FINITE SELF-ENERGY OF A DOUBLE DISLOCATION IN A LAMELLAR FILM

1. WRONG ATTEMPT (its result is false)

Student: I have the energy of the double dislocation in our fingerprint pattern. The lamellae stand upright, and I look at a patch where the lines are straight apart from the defect. The x axis runs along the lines, z runs across them in the film plane, and u(x,z) is the displacement of the lines along z. Two extra periods end at the origin, so the Burgers length is b = 2L₀, with L₀ the period.

Lecturer: State the convention for the jump in u.

Student: I cut the plane along z = 0, x > 0. Across the cut, u(x,0⁺) − u(x,0⁻) = b. The gap that opens there holds the two extra periods.

Lecturer: And the energy?

Student: The film has a compression modulus B_h, an energy per area already integrated over the thickness. So I write

  E = ½ B_h ∫ [(∂u/∂x)² + (∂u/∂z)²] dx dz.     (W)

The minimum obeys Laplace's equation. With the polar angle φ running from 0 to 2π, the solution is u = −bφ/(2π), and its gradient has magnitude b/(2πr). Between a core radius a and a patch radius R,

  E_wrong = ½ B_h ∫ (b/2πr)² 2πr dr = (B_h b²/4π) ln(R/a).

Lecturer: Put in numbers.

Student: The period is 28 nm, so b = 56 nm, and the patch radius is 5000 nm. For a model film I assume B_h = 0.06 eV/nm² and a = 28 nm, one period. That gives E_wrong = 77.6 eV.

2. THE SYMPTOM

Lecturer: Your integration is correct for the energy you wrote down. Now remove the dislocation and rotate the whole patch rigidly by a small angle θ. What is u?

Student: To first order, u = θx.

Lecturer: What does (W) charge for it?

Student: ½ B_h θ² per area. For θ = 0.01 rad and a disc of radius R, that is 236 eV.

Lecturer: The lines have the same spacing as before and are still straight. With no substrate pattern or field to single out a direction, a rigid rotation costs nothing. Your energy charges for it.

Student: Perhaps the modulus is merely wrong.

Lecturer: Any positive coefficient of (∂u/∂x)² charges for the rotation. The coefficient has to be zero.

3. THE FAULTY LINE

Lecturer: The faulty line is (W). It gives tilt of the lines the same stiffness as a change of spacing. With the tilt term gone, the lowest-order cost of deforming the lines at fixed spacing is their curvature, ∂²u/∂x². The quadratic energy is

  E = ½ ∫ [B_h (∂u/∂z)² + K_h (∂²u/∂x²)²] dx dz,     (1)

where K_h is the bending modulus integrated over the film thickness. It has the unit of energy. The displacement is taken as uniform through the thickness.

Student: I can repair my answer faster than that. I keep my field and drop the tilt part. Then ∂u/∂z has magnitude b|cos φ|/(2πr), and the compression energy is

  (B_h b²/8π) ln(R/a).

The squared curvature falls as r⁻⁴, so the bending integral converges at large r. The logarithm survives with half its coefficient.

Lecturer: That is the energy of a trial field, so it bounds the minimum from above. Your field minimises (W). Varying (1) gives a different equation away from the core:

  B_h ∂²u/∂z² = K_h ∂⁴u/∂x⁴.     (2)

For your field the left side falls as r⁻² and the right side as r⁻⁴. They cannot balance at large r, so the field relaxes further.

Student: It can't relax away the winding. Around any circuit enclosing the core u must change by b, so the strain must fall as 1/r.

Lecturer: The circuit fixes the integral of (∂u/∂x) dx + (∂u/∂z) dz. It does not say how the two parts share b. Tilt can carry it, and uniform tilt is free in (1). Let us solve (2) and see.

4. THE MENDED DERIVATION

Lecturer: Take the Fourier transform along the lines, u_q(z) = ∫ u(x,z) exp(−iqx) dx. Define the length λ = √(K_h/B_h). What does (2) become?

Student: d²u_q/dz² = λ² q⁴ u_q. The decaying solutions are

  u_q = A₊ exp(−λq²z) for z > 0,
  u_q = A₋ exp(+λq²z) for z < 0.

Lecturer: Now the cut. The stress B_h ∂u/∂z is continuous across z = 0, and u jumps by b for x > 0.

Student: Continuity of stress gives A₋ = −A₊. The jump is b times a unit step, whose transform has magnitude 1/|q| for q ≠ 0. So 2|A₊| = b/|q|, and |A₊|² = b²/(4q²).

Lecturer: The remaining part of the step's transform, at q = 0, is a uniform shift of each half-plane, which has neither strain nor curvature. Now find the energy density of one mode at height z.

Student: Compression gives ½ B_h λ² q⁴ |u_q|², and bending gives ½ K_h q⁴ |u_q|². Since B_h λ² = K_h, they are equal. Their sum is

  K_h q⁴ |u_q|² = (K_h b² q²/4) exp(−2λq²|z|).     (3)

Integrating over both half-planes multiplies by 2/(2λq²). The mode energy is

  ε(q) = K_h b²/(4λ) = (b²/4) √(B_h K_h).

The q has dropped out!

Lecturer: That is the decisive step. Do the same for your energy (W).

Student: There a mode decays as exp(−|q||z|), and its energy is B_h b²/(4|q|). Integrated over q with weight dq/(2π), the 1/|q| gives the logarithm.

Lecturer: In the layered pattern ε(q) is constant, so the long waves add no divergence. Sum over |q| < q_c, where q_c cuts off wave numbers along the lines.

Student:

  E = ∫ ε(q) dq/(2π), from −q_c to q_c,
  E = b² √(B_h K_h) q_c/(4π).     (4)

Lecturer: That is the self-energy of the elastic field in an unbounded patch. The energy of the core, at shorter wavelengths, is a separate term.

Student: You integrated over an infinite patch. Perhaps the size dependence was lost there.

Lecturer: Then count only the energy that this field stores within |z| < R. Integrating (3) over that range multiplies ε(q) by 1 − exp(−2λq²R). The sum becomes

  E(R) = (b² √(B_h K_h)/(4π)) [q_c − √(π/(8λR)) erf(q_c √(2λR))].     (5)

As R grows with q_c fixed, E(R) rises to the finite limit (4).

Student: I still want to see where the winding went.

Lecturer: Each mode decays as exp(−λq²z) above the cut. That is the solution of the diffusion equation ∂u/∂z = λ ∂²u/∂x², with z in the role of time. Its starting profile is b/2 for x > 0 and zero for x < 0. Without a cutoff, the solution for z > 0 is

  u = (b/4) [1 + erf(x/(2√(λz)))],

and for z < 0 it is minus the same expression with |z| in place of z. Follow a long rectangular circuit from far right to far left below the core, then up, then back to far right above it.

Student: Below, u rises from −b/2 to 0. On the left it stays at 0. Above, it rises from 0 to b/2. The total is b, and all of it comes from the legs along x. So tilt carries the winding.

Lecturer: Now compare the energy per unit height at distance |z| from the core. Integrating (3) over all q with weight dq/(2π) gives

  w(z) = (K_h b²/8π) (√π/2) (2λ|z|)^(−3/2).

Your attempt gives B_h b²/(8π|z|).

Student: The integral of |z|^(−3/2) converges at large |z|. The integral of 1/|z| gives the logarithm. I concede the logarithm.

5. SIZE OF THE ERROR FOR THE DOUBLE DISLOCATION

Lecturer: Use the same model film. Assume K_h = 2 eV, and take q_c = 1/a so that both answers share one core radius.

Student: Then λ = 5.77 nm, and (4) gives E = 3.09 eV. My value was 77.6 eV, too large by 74.5 eV. The ratio is

  E_wrong/E = ln(R/a)/(λq_c) = 25.1.

Lecturer: What happens to the two answers when R is doubled?

Student: Mine gains (B_h b²/4π) ln 2 = 10.4 eV. Equation (5) gains E(2R) − E(R) = 0.0934 eV.

Doubling R again and again leads along the two curves plotted here, E_wrong and E(R) from (5), with b = 56 nm, B_h = 0.06 eV/nm², K_h = 2 eV and a = 1/q_c = 28 nm held fixed. E_wrong keeps rising with the patch radius, while E(R) levels off towards the limit (4), 3.09 eV.

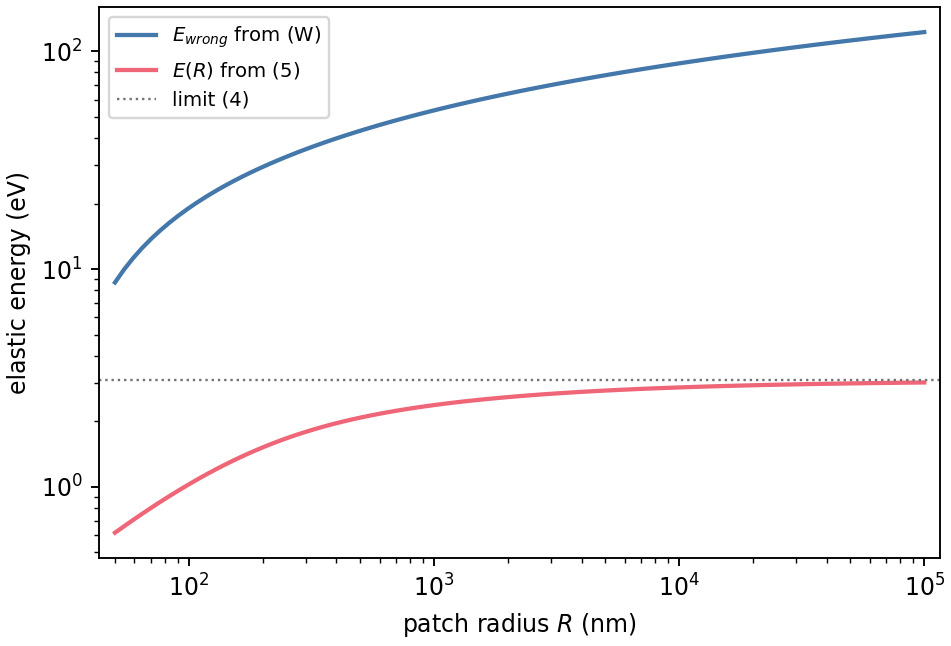

Lecturer: And how does the double Burgers length enter the ratio?

Student: Both energies contain b², so it cancels. At fixed q_c, the double dislocation has four times the elastic energy of a single one: 3.09 eV against 0.772 eV. But why should q_c stay fixed? A defect with two extra periods could have a core twice as wide.

Lecturer: Make that a second model assumption: a core radius of 2a for the double dislocation and a for the single one. Then q_c for the double one is halved.

Student: Equation (4) then gives 1.54 eV for the double dislocation, twice the single value instead of four times. So the cutoff matters.

Lecturer: It matters linearly, and it has to be stated with the energy. The patch size drops out of the limit under either assumption.

Student: So the corrected statement is this. In the quadratic model (1), for lines that are free to rotate, with K_h and B_h positive and wave numbers along the lines cut off at q_c, the elastic self-energy is b² √(B_h K_h) q_c/(4π).

Lecturer: Yes. The logarithm in E_wrong came from charging for tilt in (W). Equation (1) leaves uniform tilt free, and at fixed q_c the energy stays finite as the patch grows.